# Lorenz number of a nondegenerate semiconductor

**Claim.** For electrons in one parabolic band with relaxation time $\tau\propto E^r$ and Boltzmann statistics,

$$\mathcal L\equiv\frac{\kappa_e}{\sigma T}=\left(r+\tfrac52\right)\left(\frac{k_B}{e}\right)^2 ,\qquad r>-\tfrac52 .$$

Acoustic-phonon scattering has $r=-\tfrac12$, which gives $\mathcal L=2(k_B/e)^2$.

## 1. Premises and conventions

- Electron charge $-e$, with $e>0$. Kinetic energy $E=\hbar^2k^2/2m$, measured from the band edge. The band is isotropic, with spin degeneracy 2.
- Electrostatic potential $\phi(x)$ and field $F=-d\phi/dx$. All gradients lie along $x$, and there is no magnetic field.
- Chemical potential $\zeta$, measured from the band edge. Electrochemical potential $\bar\zeta=\zeta-e\phi$. Reduced chemical potential $\eta=\zeta/k_BT$.
- Local equilibrium distribution $f_0=e^{-(E-\zeta)/k_BT}$ (Boltzmann statistics).
- Steady state, first order in the gradients, with collision term $-(f-f_0)/\tau(E)$ and
$$\tau(E)=\tau_0\left(\frac{E}{k_BT}\right)^r .$$
- $\sigma$ is defined at uniform temperature. $\kappa_e$ is the electronic thermal conductivity at **zero electric current**.

**Density of states.** A sphere of radius $k$ holds $2\cdot\frac{4\pi k^3/3}{(2\pi)^3}=k^3/3\pi^2$ states per volume. Insert $k=\sqrt{2mE}/\hbar$ and differentiate:

$$g(E)=\frac{(2m)^{3/2}}{2\pi^2\hbar^3}\,E^{1/2}.$$

## 2. Solution of the Boltzmann equation

Write $f=f_0+\delta f$. To first order, $f_0$ replaces $f$ on the driving side:

$$v_x\frac{\partial f_0}{\partial x}-\frac{eF}{\hbar}\frac{\partial f_0}{\partial k_x}=-\frac{\delta f}{\tau}.$$

*Spatial term.* $f_0$ depends on $x$ through $\zeta$ and $T$. At fixed $E$,

$$\frac{\partial f_0}{\partial x}=\left(-\frac{\partial f_0}{\partial E}\right)\left[\frac{d\zeta}{dx}+\frac{E-\zeta}{T}\frac{dT}{dx}\right].$$

*Force term.* Since $\partial E/\partial k_x=\hbar v_x$,

$$-\frac{eF}{\hbar}\frac{\partial f_0}{\partial k_x}=v_x\left(-\frac{\partial f_0}{\partial E}\right)eF .$$

*Sum.* With $d\zeta/dx+eF=d\bar\zeta/dx$,

$$\delta f=-\tau v_x\left(-\frac{\partial f_0}{\partial E}\right)\left[\frac{d\bar\zeta}{dx}+\frac{E-\zeta}{T}\frac{dT}{dx}\right].$$

## 3. Currents

Each electron carries charge $-e$. It carries heat equal to its total energy minus the electrochemical potential:

$$(E-e\phi)-(\zeta-e\phi)=E-\zeta .$$

The distribution $f_0$ is even in $v_x$ and carries no current, so $\delta f$ alone contributes. The average of $v_x^2$ over directions is $v^2/3=2E/3m$. Define

$$K_j=\int_0^\infty g(E)\,\frac{2E}{3m}\,\tau(E)\,(E-\zeta)^j\left(-\frac{\partial f_0}{\partial E}\right)dE ,\qquad j=0,1,2.$$

The electric and heat current densities are then

$$J=e\left[K_0\frac{d\bar\zeta}{dx}+\frac{K_1}{T}\frac{dT}{dx}\right],\qquad
J_Q=-\left[K_1\frac{d\bar\zeta}{dx}+\frac{K_2}{T}\frac{dT}{dx}\right].$$

**Electrical conductivity.** Set $dT/dx=0$. The driving field is $(1/e)\,d\bar\zeta/dx$, which equals $F$ at uniform $\zeta$. Hence

$$\sigma=e^2K_0 .$$

**Thermal conductivity.** Set $J=0$:

$$\frac{d\bar\zeta}{dx}=-\frac{K_1}{K_0T}\frac{dT}{dx}.$$

Insert this in $J_Q$ and compare with $J_Q=-\kappa_e\,dT/dx$:

$$\kappa_e=\frac1T\left(K_2-\frac{K_1^2}{K_0}\right).$$

**Ratio.**

$$\mathcal L=\frac{1}{e^2T^2}\left[\frac{K_2}{K_0}-\left(\frac{K_1}{K_0}\right)^2\right].$$

The bracket is the variance of $E-\zeta$ under the normalised weight $gE\tau(-\partial f_0/\partial E)$. A variance is unchanged by a constant shift, so the explicit $\zeta$ drops out and the bracket is the variance of $E$.

## 4. The weight for Boltzmann statistics

In this section and in Section 7, put $x=E/k_BT$. Three factors depend on energy as powers:

$$g\propto x^{1/2},\qquad E\propto x,\qquad \tau\propto x^r .$$

The fourth is $-\partial f_0/\partial E=f_0/k_BT\propto e^{-x}$. The weight is therefore

$$w(x)=x^{s-1}e^{-x},\qquad s=r+\tfrac52 .$$

The prefactor $e^{\eta}$ cancels in the normalised averages. The normalisation integral converges at $x=0$ for $s>0$, that is, $r>-\tfrac52$.

The moments are gamma functions:

$$\int_0^\infty x^{s-1+j}e^{-x}dx=\Gamma(s+j).$$

Integration by parts gives $\Gamma(s+1)=s\Gamma(s)$, so

$$\langle x\rangle=s,\qquad \langle x^2\rangle=s(s+1),\qquad \langle x^2\rangle-\langle x\rangle^2=s .$$

The variance of $E$ is $s(k_BT)^2$. Division by $e^2T^2$ gives

$$\boxed{\;\mathcal L=\left(r+\tfrac52\right)\left(\frac{k_B}{e}\right)^2\;}$$

The mass, $\tau_0$ and carrier density have cancelled.

## 5. The exponent for acoustic phonons

Premises:

- longitudinal phonons with $\omega=v_sq$ in a crystal of mass density $\rho$ and volume $V$;
- a band-edge shift equal to a constant $\Xi$ times the dilatation;
- $\hbar\omega\ll k_BT$, so that $N_q\simeq k_BT/\hbar\omega$ for emission and absorption alike, and the energy change of the electron is dropped.

The squared matrix element of either process is

$$|M|^2=\Xi^2q^2\,\frac{\hbar}{2\rho V\omega}\,\frac{k_BT}{\hbar\omega}=\frac{\Xi^2k_BT}{2\rho v_s^2V}.$$

The wave number $q$ has cancelled, so scattering is equally probable into all directions. The deviation $\delta f$ is odd in $v_x$. Its average over an energy shell is zero, and scattering into a state contributes nothing to the linearised collision term. What remains is $-\delta f/\tau$, with the full scattering-out rate.

Spin is conserved, so the density of final states is $Vg/2$. The golden rule, summed over the two processes, gives

$$\frac1\tau=\frac{2\pi}{\hbar}\cdot2|M|^2\cdot\frac{Vg(E)}{2}=\frac{\pi\,\Xi^2k_BT}{\hbar\rho v_s^2}\,g(E)\propto E^{1/2}.$$

Thus $r=-\tfrac12$, $s=2$ and

$$\mathcal L=2\left(\frac{k_B}{e}\right)^2 .$$

## 6. Why zero current must be stated

From $K_1/K_0=k_BT(s-\eta)$ and the condition $J=0$, the Seebeck coefficient is

$$S\equiv\frac{(1/e)\,d\bar\zeta/dx}{dT/dx}=-\frac{K_1}{eTK_0}=-\frac{k_B}{e}(s-\eta).$$

If instead $d\bar\zeta/dx=0$, a current flows and the heat current gives

$$\kappa_0=\frac{K_2}{T}=\kappa_e+S^2\sigma T,\qquad
\frac{\kappa_0}{\kappa_e}=1+\frac{(s-\eta)^2}{s}.$$

This coefficient depends on doping through $\eta$. The ratio $\kappa_e/\sigma T$ does not.

## 7. First correction from Fermi statistics

Keep $r=-\tfrac12$ and put $z=e^\eta$. The Fermi–Dirac distribution has

$$-\frac{df_0}{dx}=\frac{ze^{-x}}{(1+ze^{-x})^2}=ze^{-x}\left(1-2ze^{-x}+\dots\right).$$

Sections 2 and 3 used $f_0$ as a function of $(E-\zeta)/k_BT$, without its exponential form, so the variance formula still holds. For elastic scattering the blocking factors cancel, because $f(1-f')-f'(1-f)=f-f'$, and $\tau$ is unchanged.

After removal of the common factor $z$, the moments of weight $x$ are, to first order,

$$D_0=1-\frac z2,\qquad D_1=2-\frac z2,\qquad D_2=6-\frac{3z}{4}.$$

Hence $D_2/D_0=6+\tfrac94z$ and $(D_1/D_0)^2=4+2z$, and

$$\mathcal L=\left(\frac{k_B}{e}\right)^2\left(2+\frac z4+O(z^2)\right).$$

The relative correction is $z/8$. To the same order $z=n/N_c$, where

$$N_c=\int_0^\infty g\,e^{-E/k_BT}dE=2\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2}.$$

## 8. Numerical illustration

Take a model lightly doped n-type semiconductor at 500 K, with acoustic-phonon scattering as in Section 5. Its assumed parameters are:

- electron density $n$ = 10¹⁶ cm$^{-3}$;
- drift mobility $\mu_n$ = 300 cm$^2$/(V s);
- effective mass $m$ = 0.5 free-electron masses.

**Statistics.** $N_c$ = 1.91 × 10¹⁹ cm$^{-3}$, so $z=n/N_c$ = 5.24 × 10⁻⁴ and $\eta=\ln z$ = −7.55. The relative correction $z/8$ is 6.5 × 10⁻⁵. Boltzmann statistics are used below.

At the $\eta$ of this example the full Fermi–Dirac result is indistinguishable from the Boltzmann value; it rises visibly only as $\eta$ approaches zero, where the first-order form begins to overestimate the increase. The figure shows $\mathcal L$ in units of $(k_B/e)^2$ against $\eta$, with $r=-\tfrac12$ held fixed and $z=e^\eta$.

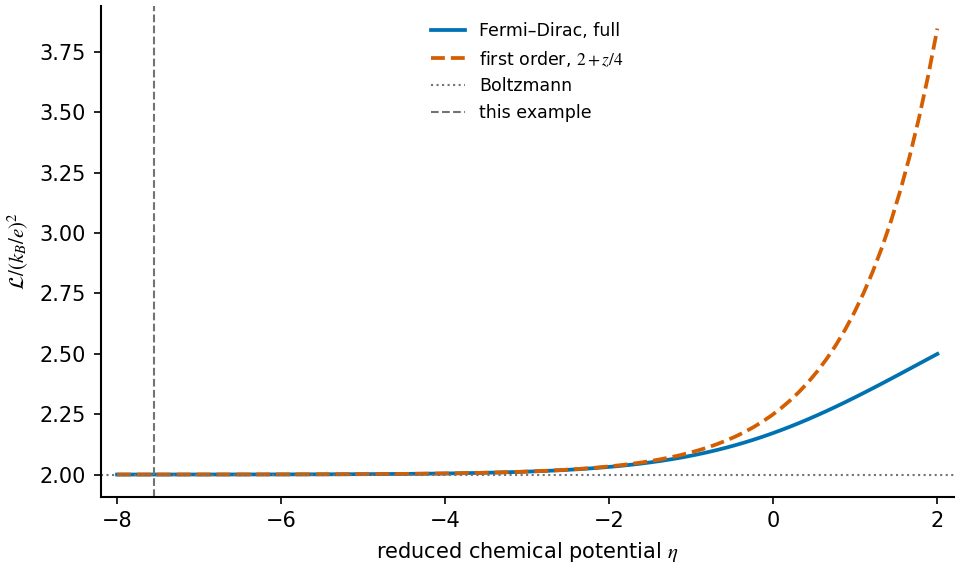

**Electrical conductivity.** $\sigma=ne\mu_n$ = 48.1 S/m.

**Lorenz number.** $\mathcal L=2(k_B/e)^2$ = 1.49 × 10⁻⁸ V$^2$/K$^2$.

**Electronic thermal conductivity.**

$$\kappa_e=\mathcal L\,\sigma T$$

gives $\kappa_e$ = **3.57 × 10⁻⁴ W/(m K)**.

**Check through the relaxation time.** Substituting $g$, $\tau$ and $f_0$ in $K_0$ gives

$$\sigma=\frac{ne^2\tau_0}{m}\,\frac{\Gamma(s)}{\Gamma(5/2)} .$$

With $s=2$ the assumed mobility corresponds to $\tau_0$ = 1.13 × 10⁻¹³ s. Inserting this $\tau_0$ in the integrals $K_0,K_1,K_2$ and forming $(K_2-K_1^2/K_0)/T$ gives 3.57 × 10⁻⁴ W/(m K), in agreement with $\mathcal L\sigma T$.

**Effect of the current condition.** The Seebeck coefficient is −0.823 mV/K. At zero electrochemical gradient the heat coefficient $\kappa_0$ would be 46.6 times $\kappa_e$. The value of $\kappa_e$ above belongs to zero electric current.